# Two-sided bounds on the resistance of a flaring extension

**Student:** A fin extension widens toward its contact. I cut it into slices of length $dz$, each adding $\rho\,dz/(2hW)$, and I sum them. That is the resistance. Why would I need bounds?

**Lecturer:** Your sum treats every plane of constant $z$ as an equipotential. At a sloping insulating wall the current runs parallel to the wall, so where current flows there it has a transverse component. By Ohm's law the field then has a component within the plane, and the plane is not an equipotential. What your sum does give is a lower bound, and a second integral of the same kind gives an upper bound:

$$\int_0^L\frac{\rho\,dz}{2hW}\;\le\;R\;\le\;\int_0^L\frac{\rho}{2hW}\left(1+\frac{h'^2}{3}\right)dz. \tag{1}$$

**Student:** State what you assume before I believe any of it.

**Lecturer:** These are the premises.

- The conductor fills $0<z<L$, $|y|<h(z)$, $0<x<W$. The width $W$ is constant. The half-thickness $h$ is positive and continuous, with a bounded slope $h'=dh/dz$ that may jump at finitely many places.
- The current is steady and obeys a local, isotropic Ohm's law, $\mathbf E=\rho\,\mathbf J$. The resistivity $\rho(z)$ is positive, bounded above and away from zero, and piecewise continuous.
- The faces $y=\pm h$, $x=0$ and $x=W$ are insulating: $\mathbf J\cdot\mathbf n=0$ there, with $\mathbf n$ the outward normal.
- The end plane $z=0$ is at potential $V>0$ and the end plane $z=L$ is at zero.

With $\mathbf E=-\nabla\phi$ and $\nabla\cdot\mathbf J=0$, the current $I=\int J_z\,dA$ is counted positive toward increasing $z$, and $R=V/I$. Contact resistance beyond the two end planes is not part of $R$.

## Resistance as dissipated power

**Student:** $R$ is a ratio of a voltage to a current. How do you get an inequality out of a ratio?

**Lecturer:** By turning it into an integral of a square. Since $\nabla\cdot(\phi\mathbf J)=\mathbf J\cdot\nabla\phi$ for a divergence-free current, the divergence theorem gives

$$\int\rho|\mathbf J|^2\,d\tau=-\int\mathbf J\cdot\nabla\phi\,d\tau=-\oint\phi\,\mathbf J\cdot\mathbf n\,dS .$$

The insulating faces contribute nothing, and neither does the end $z=L$, where $\phi=0$. At $z=0$ the outward normal is $-\hat{\mathbf z}$, so $-\phi\,\mathbf J\cdot\mathbf n=VJ_z$. The result is

$$\int\rho|\mathbf J|^2\,d\tau=VI=I^2R. \tag{2}$$

**Student:** At an edge where a wall meets an end plane, the field might blow up. Is the divergence theorem still allowed?

**Lecturer:** The solution meant here is the one with finite dissipated power, so $\mathbf J$ and $\nabla\phi$ are square-integrable. For such fields the theorem holds in its weak form, with the boundary conditions as stated, and that is the form used throughout.

## The lower bound

**Student:** Then show me that my slice sum is too small and not too large.

**Lecturer:** Apply charge conservation to the part of the conductor between the first end and a plane at $z$. No current leaves through the walls, so the same $I$ crosses every plane. The cross-section has area $2hW$, and the Cauchy–Schwarz inequality, applied to the product of $1$ and $J_z$, gives

$$I^2=\left(\int J_z\,dA\right)^2\le 2hW\int J_z^2\,dA\le 2hW\int|\mathbf J|^2\,dA .$$

Multiply by $\rho/(2hW)$, which is constant over the section, and integrate over $z$:

$$I^2\int_0^L\frac{\rho\,dz}{2hW}\le\int\rho|\mathbf J|^2\,d\tau=I^2R .$$

Dividing by $I^2$ gives the left half of (1).

**Student:** So two things were dropped: the unevenness of $J_z$ over a section, and the transverse current.

**Lecturer:** Yes. Each adds dissipation at a fixed total current, so dropping them can lower the estimate but cannot raise it.

## A comparison current

**Student:** For the upper bound you would need the actual current pattern, and you do not have it.

**Lecturer:** A substitute suffices. Let $\mathbf j$ be any square-integrable current density that is divergence-free, has no normal component on the insulating faces, and carries the same total current $I$. It need not come from a potential. Write $\mathbf j=\mathbf J+\mathbf d$. The difference $\mathbf d$ is divergence-free, does not cross the walls, and carries zero total current. Expanding the square,

$$\int\rho|\mathbf j|^2\,d\tau=\int\rho|\mathbf J|^2\,d\tau+2\int\rho\,\mathbf J\cdot\mathbf d\,d\tau+\int\rho|\mathbf d|^2\,d\tau .$$

**Student:** The middle term could be negative. Then your bound is gone.

**Lecturer:** It vanishes. Replace $\rho\mathbf J$ by $-\nabla\phi$ and use the divergence theorem as before:

$$\int\rho\,\mathbf J\cdot\mathbf d\,d\tau=-\oint\phi\,\mathbf d\cdot\mathbf n\,dS=V\int_{z=0}d_z\,dA=0 .$$

This is where the equipotential ends enter: $V$ comes out of the integral, and what remains is the total current of $\mathbf d$, which is zero. With (2),

$$\int\rho|\mathbf j|^2\,d\tau=I^2R+\int\rho|\mathbf d|^2\,d\tau\;\ge\;I^2R. \tag{3}$$

This is Thomson's principle for the present geometry.

## Choosing the current

**Student:** Now you have to produce a $\mathbf j$ that follows the walls.

**Lecturer:** Spread the longitudinal part evenly over each section and set $j_x=0$:

$$j_z=\frac{I}{2hW}.$$

Its total is $I$ at every $z$. Zero divergence then requires

$$\frac{\partial j_y}{\partial y}=-\frac{\partial j_z}{\partial z}=\frac{I\,h'}{2h^2W}.$$

By symmetry $j_y=0$ on the midplane $y=0$, so integration gives

$$j_y=\frac{I\,h'\,y}{2h^2W}. \tag{4}$$

**Student:** You had one free constant and used it on the midplane. There are two walls left to satisfy.

**Lecturer:** Check them. From (4), $j_y/j_z=h'y/h$. At $y=h$ this ratio is $h'$, the slope of the upper wall. At $y=-h$ it is $-h'$, the slope of the lower wall. The current is parallel to both. The faces $x=0$ and $x=W$ are not crossed because $j_x=0$.

**Student:** And where the wall has a kink? There $h'$ jumps, and so does $j_y$.

**Lecturer:** The jump occurs across a plane of constant $z$, whose normal is along $z$. Charge conservation across that plane requires $j_z$ to be continuous, and it is, because $h$ is continuous. A jump in the tangential component $j_y$ creates no source. So $\mathbf j$ is admissible in (3).

## Where the one third comes from

**Student:** I would have guessed $1+h'^2$. The wall current has slope $h'$, after all.

**Lecturer:** At the wall it does. At height $y$ the slope is $h'y/h$, which falls to zero on the midplane. The dissipation averages the square of that slope over the section:

$$\begin{aligned}
\int\rho|\mathbf j|^2\,d\tau
&=\int_0^L\rho\,W\left(\frac{I}{2hW}\right)^2\int_{-h}^{h}\left(1+\frac{h'^2y^2}{h^2}\right)dy\,dz\\
&=\int_0^L\rho\,\frac{I^2}{4h^2W}\left(2h+\frac{2h\,h'^2}{3}\right)dz\\
&=I^2\int_0^L\frac{\rho}{2hW}\left(1+\frac{h'^2}{3}\right)dz .
\end{aligned}$$

Insert this in (3) and divide by $I^2$. That is the right half of (1), and the proof is complete.

## A flare with a known resistance

**Student:** I follow each line, but I want to see one flare whose resistance is known independently, with a steep wall.

**Lecturer:** Build one with a conformal map. Take $\rho$ uniform, measure lengths along $y$ and $z$ in one common unit, and set

$$z+iy=w-a\sin w,\qquad w=u+iv,\qquad 0<u<\pi,\quad |v|<b .$$

Separating real and imaginary parts,

$$z=u-a\sin u\cosh v,\qquad y=v-a\cos u\sinh v .$$

For $a\cosh b<1$ the derivative $1-a\cos w$ has a positive real part on the whole rectangle. The rectangle is convex, so the map is one-to-one. The lines $u=0$ and $u=\pi$ become the planes $z=0$ and $z=\pi$.

**Student:** And the potential?

**Lecturer:** Take $\phi=V(1-u/\pi)$. It is harmonic because $w$ is an analytic function of $z+iy$. It is constant on both end planes. The curves $v=\pm b$ are orthogonal to the lines of constant $u$, so no current crosses them and they serve as the insulating walls. Conformal maps preserve the two-dimensional resistance, so it equals that of a rectangle of length $\pi$ and thickness $2b$:

$$R=\frac{\rho}{2W}\,\frac{\pi}{b}.$$

**Student:** How steep is that wall?

**Lecturer:** On $v=b$,

$$h=b-a\cos u\sinh b,\qquad h'=\frac{a\sin u\sinh b}{1-a\cos u\cosh b}.$$

The slope is greatest where $\cos u=a\cosh b$, and its value there is $a\sinh b/\sqrt{1-a^2\cosh^2 b}$. Setting this to 1 gives $a=1/\sqrt{\cosh 2b}$, which satisfies $a\cosh b<1$ because $\cosh 2b=2\cosh^2b-1>\cosh^2b$ for $b>0$. The steepest part of the wall then stands at 45° to the axis.

Now take $b=1$ and evaluate the two integrals in (1) with $dz=(1-a\cos u\cosh b)\,du$. Divided by the known $R$, the lower bound is 0.9196 and the upper bound is 1.021. The known resistance lies between them.

Evaluating the two integrals in (1) and dividing by the known $R$ can be repeated for gentler and steeper walls, as plotted here against the greatest wall slope, with $b=1$ held fixed and $a$ varied. The bounds meet at the known resistance when the wall is flat and move apart as it steepens, the lower bound departing further than the upper.

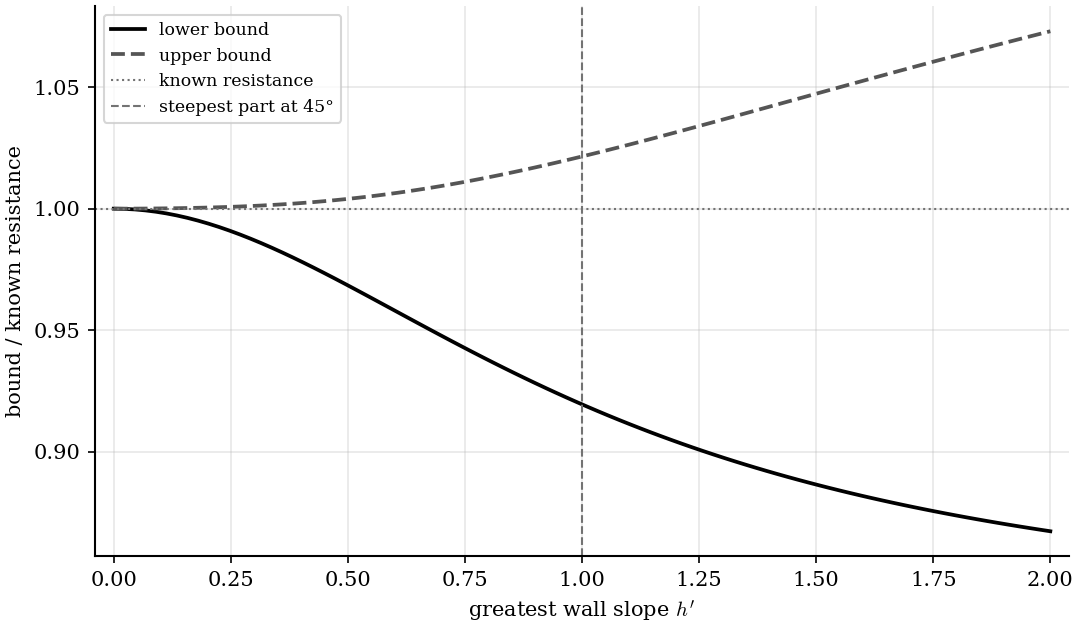

## The straight flare

**Student:** My fin has a straight wall, not that curved one.

**Lecturer:** Then let $h=h_0+mz$ with constant slope $m>0$ and uniform $\rho$, ending at $h_1=h_0+mL$. Since $dz=dh/m$,

$$R_{\rm low}=\frac{\rho}{2Wm}\ln\frac{h_1}{h_0},\qquad R_{\rm up}=\left(1+\frac{m^2}{3}\right)R_{\rm low}. \tag{5}$$

At 45° the slope is $m=1$ and $R_{\rm up}=\tfrac43R_{\rm low}$, whatever the length of the flare.

**Student:** Could the resistance sit right on one of the two bounds?

**Lecturer:** Not for this flare. Equality at the lower bound would require $J_x=J_y=0$ and $J_z=I/(2hW)$. The divergence of that current is $-Im/(2h^2W)$, which is not zero, so it cannot be the true current.

Equality at the upper bound would require $\mathbf d=0$ in (3), hence $\mathbf J=\mathbf j$. For uniform $\rho$ the true current has no curl, but the trial current has

$$\frac{\partial j_z}{\partial y}-\frac{\partial j_y}{\partial z}=\frac{I\,m^2\,y}{h^3W},$$

which is nonzero off the midplane. Both inequalities are therefore strict:

$$R_{\rm low}<R<\left(1+\frac{m^2}{3}\right)R_{\rm low}.$$

**Student:** If I must quote one value, which do I take?

**Lecturer:** The midpoint minimizes the largest possible absolute error. For $m=1$ it is $\tfrac76R_{\rm low}$, and the true value differs from it by less than $\tfrac16R_{\rm low}$, which is one seventh of the midpoint.

## Numbers for an InGaAs fin

**Student:** Put in numbers for a doped InGaAs fin.

**Lecturer:** Treat it as a model fin with an assumed uniform resistivity of 4 Ω µm. Let $W$ be the fin height, 40 nm, and let $2h$ be the fin thickness. The half-thickness grows from $h_0=$ 5 nm to $h_1=$ 20 nm, with both walls at 45° to the axis. The flare is then 15 nm long. The end planes are equipotentials, as in the premises.

From (5), with $h_1/h_0=$ 4,

$$R_{\rm low}=\frac{\rho}{2W}\ln\frac{h_1}{h_0},\qquad R_{\rm up}=\frac43R_{\rm low}.$$

| Quantity | Value (Ω) |
|---|---|
| Lower bound, the slice sum | 69.3 |
| Upper bound | 92.4 |
| Midpoint | 80.9 |
| Largest distance from the midpoint | 11.6 |

**Student:** So my slice sum of 69.3 Ω is too low, but the error is capped.

**Lecturer:** Yes. For this model fin the resistance exceeds your sum by less than 23.1 Ω, one third of the sum itself.